# Kohn–Lau lateral repulsion of adsorbate dipoles

**Result.** Two adsorbates on a conducting plane, a lateral distance $R$ apart, have to leading order in $1/R$ the interaction energy

$$U=\frac{2k_e\,\mu_a\mu_b}{R^3},\qquad k_e=\frac{1}{4\pi\varepsilon_0}.$$

Here $\mu$ is the normal dipole moment of the adsorbate together with its screening charge. The same $\mu$ sets the change of the work function.

## 1. Premises and conventions

- SI units. Setting $k_e=1$ gives the Gaussian form of the pair energies.
- Vacuum fills $z>0$. A linear, local, isotropic medium of static relative permittivity $\varepsilon_r$ fills $z<0$. The conductor is the limit $\varepsilon_r\to\infty$, with potential zero on $z=0$.
- Adsorbates are rigid charge distributions $\rho_a,\rho_b$ in $z>0$. They do not overlap, and their charges do not change with $R$.
- A dipole points from negative to positive charge. It counts as positive when it points away from the surface.
- The interaction energy $U$ is zero at $R\to\infty$.

## 2. Potential of one charge

Put a charge $q$ at height $z'$ on the axis $\varrho=0$. Try

$$\phi=k_eq\left[\frac{1}{\sqrt{\varrho^2+(z-z')^2}}-\frac{\beta}{\sqrt{\varrho^2+(z+z')^2}}\right]\quad(z>0),$$

$$\phi=\frac{k_eq\,t}{\sqrt{\varrho^2+(z-z')^2}}\quad(z<0).$$

Both expressions satisfy Poisson's equation in their regions, since the image charge $-\beta q$ lies at $-z'$, outside the vacuum. Two conditions remain at $z=0$:

- continuity of $\phi$: $1-\beta=t$;
- continuity of $\varepsilon_r\,\partial_z\phi$, with $\varepsilon_r=1$ in vacuum: $1+\beta=\varepsilon_r t$.

Eliminating $t$ gives

$$\beta=\frac{\varepsilon_r-1}{\varepsilon_r+1}.$$

The potential vanishes at infinity and meets all conditions, so by the uniqueness theorem it is the solution. For the conductor $\beta=1$.

The conductor's surface charge density follows from $\sigma=-\varepsilon_0\,\partial_z\phi$ at $z=0^+$:

$$\sigma(\varrho)=-\frac{q\,z'}{2\pi(\varrho^2+z'^2)^{3/2}},\qquad \int_0^\infty\sigma\,2\pi\varrho\,d\varrho=-q.$$

The real screening charge therefore lies at $z=0$. The image at $-z'$ reproduces its potential in the vacuum.

For two points at lateral distance $s$ and heights $z,z'$, the potential per unit charge is

$$G(s;z,z')=k_e\left[\frac{1}{\sqrt{s^2+(z-z')^2}}-\frac{\beta}{\sqrt{s^2+(z+z')^2}}\right].$$

It is symmetric under exchange of the two points.

## 3. Interaction energy and the factor one half

For a linear medium the electrostatic work of assembling the adsorbate charges is

$$W=\frac12\int\rho\,\phi\,d^3r,\qquad \rho=\rho_a+\rho_b.$$

The conductor's own charge adds nothing, since it sits at potential zero. Inserting $\phi=\int G\rho$ gives four terms. The terms $aa$ and $bb$ do not depend on $R$, because the plane is invariant under lateral translation. The terms $ab$ and $ba$ are equal by the symmetry of $G$, and their sum cancels the factor $\tfrac12$:

$$U=\iint\rho_a(\mathbf r)\,G\,\rho_b(\mathbf r')\,d^3r\,d^3r'.$$

So the attraction of an ion to its own image carries a factor $\tfrac12$, while its interaction with the other ion's image enters $U$ in full.

## 4. Two ions on a conductor

For equal charges $q$ at the same height $z$, with $\beta=1$,

$$U=k_eq^2\left[\frac1R-\frac{1}{\sqrt{R^2+4z^2}}\right].$$

**Check by the force.** The ion's own image lies directly below it and exerts no lateral force. The other ion and its image give

$$F(R)=k_eq^2\left[\frac1{R^2}-\frac{R}{(R^2+4z^2)^{3/2}}\right]>0,$$

and $\int_R^\infty F(s)\,ds$ returns $U$. The ions repel at every $R$.

**Large distance.** Set $x=4z^2/R^2$ and $g(x)=(1+x)^{-1/2}$. For $x>0$ one has $g''>0$ and $g'''<0$, so Taylor's theorem with remainder gives

$$1-\frac x2<g(x)<1-\frac x2+\frac{3x^2}{8}.$$

Since $U=k_eq^2(1-g)/R$,

$$\frac{2k_eq^2z^2}{R^3}\left(1-\frac{3z^2}{R^2}\right)<U<\frac{2k_eq^2z^2}{R^3}.$$

Both bounds share the leading term

$$U\to\frac{2k_e(qz)^2}{R^3}=\frac{k_e(2qz)^2}{2R^3}.$$

The two forms use different moments:

- $qz$ belongs to the ion and its real screening charge at $z=0$;
- $2qz$ belongs to the ion and its fictitious image at $-z$.

The prefactor is 2 with the first moment and $\tfrac12$ with the second.

The large-distance limit of the ion energy is plotted here for two equal charges at the same height $z$ above a conductor, with $R$ in units of $z$ and $U$ in units of $k_eq^2/z$. At small $R/z$ the full expression approaches the bare Coulomb repulsion; at large $R/z$ it falls more steeply and joins the dipole term from below.

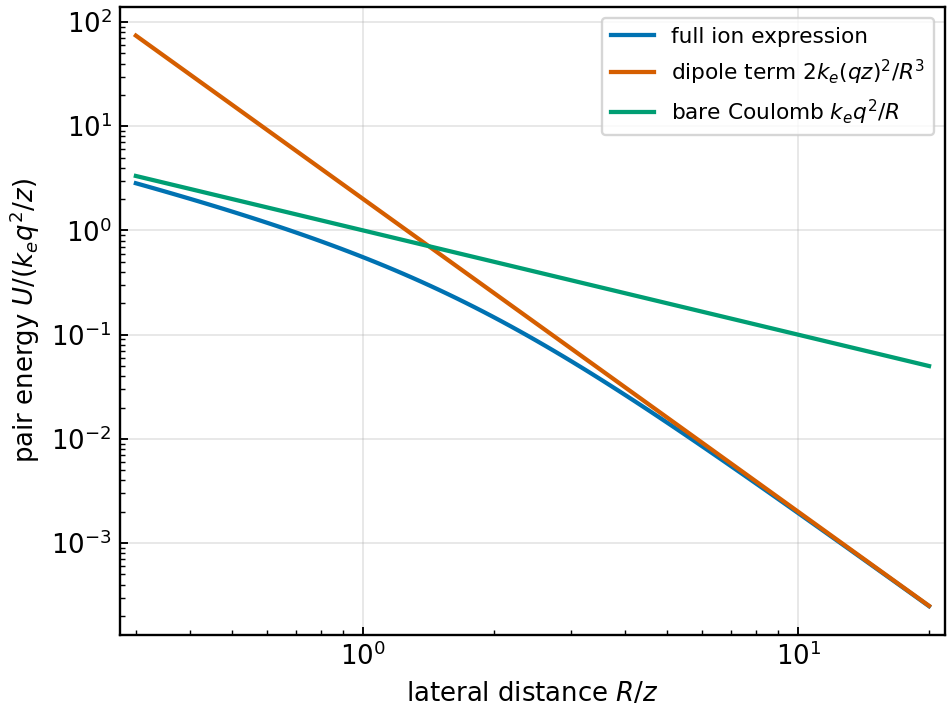

## 5. Any charge distribution on a conductor

Let both adsorbates have extent and height of order $\ell\ll R$. Take one charge element from each, at heights $z,z'$ and lateral distance $s$. For $\beta=1$, expanding both square roots gives

$$G=k_e\,\frac{(z+z')^2-(z-z')^2}{2s^3}+O\!\left(\frac{k_e\ell^4}{R^5}\right)=\frac{2k_e\,zz'}{s^3}+O\!\left(\frac{k_e\ell^4}{R^5}\right).$$

The distance $s$ differs from $R$ by at most order $\ell$, so $s^{-3}=R^{-3}+O(\ell/R^4)$. Integration over both distributions yields

$$U=\frac{2k_e\,\mu_a\mu_b}{R^3}+O(R^{-4}),\qquad \mu=\int\rho\,z\,d^3r.$$

Consequences:

- The adsorbates may be charged or neutral. Net charge enters through $\mu$.
- The screening charge lies at $z=0$ and adds nothing to $\int\rho z\,d^3r$. Hence $\mu$ is the moment of adsorbate plus screening charge.
- A lateral dipole moment does not appear at order $R^{-3}$.
- Moments of equal sign repel, with leading force $6k_e\mu_a\mu_b/R^4$. Moments of opposite sign attract.

## 6. Normal point dipoles on a dielectric

Build each dipole from charges $\pm Q$ a vertical distance $\delta$ apart, with $p=Q\delta$ fixed and $\delta\to0$. Each pair of charges turns a difference of $G$ into a derivative:

$$U=p^2\,\frac{\partial^2G}{\partial z\,\partial z'}\bigg|_{z=z'=h}.$$

The direct term depends on $w=z-z'$ and the image term on $w=z+z'$. With

$$\frac{d^2}{dw^2}\frac{1}{\sqrt{R^2+w^2}}=\frac{2w^2-R^2}{(R^2+w^2)^{5/2}},$$

the mixed derivative is minus this expression at $w=0$ for the direct term. For the image term it is $-\beta$ times this expression at $w=2h$. Thus

$$U=k_ep^2\left[\frac1{R^3}+\beta\,\frac{R^2-8h^2}{(R^2+4h^2)^{5/2}}\right]\;\xrightarrow{\;h/R\to0\;}\;(1+\beta)\,\frac{k_ep^2}{R^3}.$$

The image of a normal dipole is parallel to it, and for $\beta>0$ and $R\gg h$ it strengthens the repulsion. At $\beta=1$ the limit is $2k_ep^2/R^3$, in agreement with section 5, where a point dipole has $\mu=p$ at any height.

Neutrality matters when $\beta<1$. Two ions on a dielectric have

$$U=k_eq^2\left[\frac1R-\frac{\beta}{\sqrt{R^2+4z^2}}\right]=\frac{(1-\beta)k_eq^2}{R}+\frac{2\beta k_eq^2z^2}{R^3}+\dots,$$

which starts with a Coulomb term. That term vanishes on the conductor.

## 7. The same moment in the work function

Cover the conductor with a periodic layer of $n$ identical adsorbates per area, each of fixed moment $\mu$. Premise: the layer leaves the conductor's own surface barrier unchanged.

Let $\lambda(z)=\iint\rho\,dx\,dy$ for one adsorbate. The laterally averaged potential obeys

$$\bar\phi''=-\frac{n\lambda}{\varepsilon_0},\qquad \bar\phi(0)=0,\qquad \bar\phi'(\infty)=0.$$

The last condition holds because layer and screening charge together are neutral. Integrating twice and exchanging the order of integration,

$$\bar\phi(\infty)=\frac n{\varepsilon_0}\int_0^\infty\!dz\int_z^\infty\!\lambda(u)\,du=\frac n{\varepsilon_0}\int_0^\infty u\,\lambda(u)\,du=\frac{n\mu}{\varepsilon_0}.$$

An electron of charge $-e$ outside the layer has its energy shifted by $-e\bar\phi(\infty)$, so the work function changes by

$$\Delta\Phi=-\frac{e\,n\,\mu}{\varepsilon_0}.$$

Eliminating $\mu$ from the pair energy gives

$$U=\frac{\varepsilon_0(\Delta\Phi)^2}{2\pi e^2n^2R^3}.$$

For a triangular layer of nearest-neighbour distance $R$, the area per adsorbate is $1/n=\sqrt3R^2/2$. Then

$$U=\frac{3\varepsilon_0R\,(\Delta\Phi)^2}{8\pi e^2}$$

is the leading-order energy of one nearest-neighbour pair.

## 8. Illustration: a model of Cs on graphite

**Model.** The graphite surface is taken as an ideal conducting plane. Each Cs adsorbate is a point charge of assumed size 1 $e$ at an assumed height of 2 Å above that plane. The adsorbates form a triangular superlattice with spacing $R=ma$, where $m=$ 8. The lattice constant is $a=$ 2.461 Å (compiled value at 300 K, Wikipedia).

**Distance and moment.** $R=$ 19.7 Å, and $\mu=qz=$ 9.61 D.

**Pair energy of nearest neighbours.**

| Expression | $U$ (meV) |
|---|---|
| $2k_e\mu^2/R^3$ | 15.1 |
| $k_eq^2\left[1/R-1/\sqrt{R^2+4z^2}\right]$ | 14.6 |

The dipole form exceeds the full ion expression. The difference is 3.0 percent of the dipole value, below the bound $3z^2/R^2$ of section 4, which is 3.1 percent here.

**Work function.** The density is $n=$ 2.98 × 10¹³ cm⁻², which gives $\Delta\Phi=$ −1.08 eV. Starting from 4.7 eV for the bare (0001) surface (compiled value, Tran 2019), the covered model surface has a work function of 3.62 eV.

**Closing the loop.** Inserting this $\Delta\Phi$ into the triangular-layer formula of section 7 returns $U=$ 15.1 meV, the dipole value in the table. The pair energies, $\Delta\Phi$ and the final work function are results of the model, since they rest on the assumed charge and height.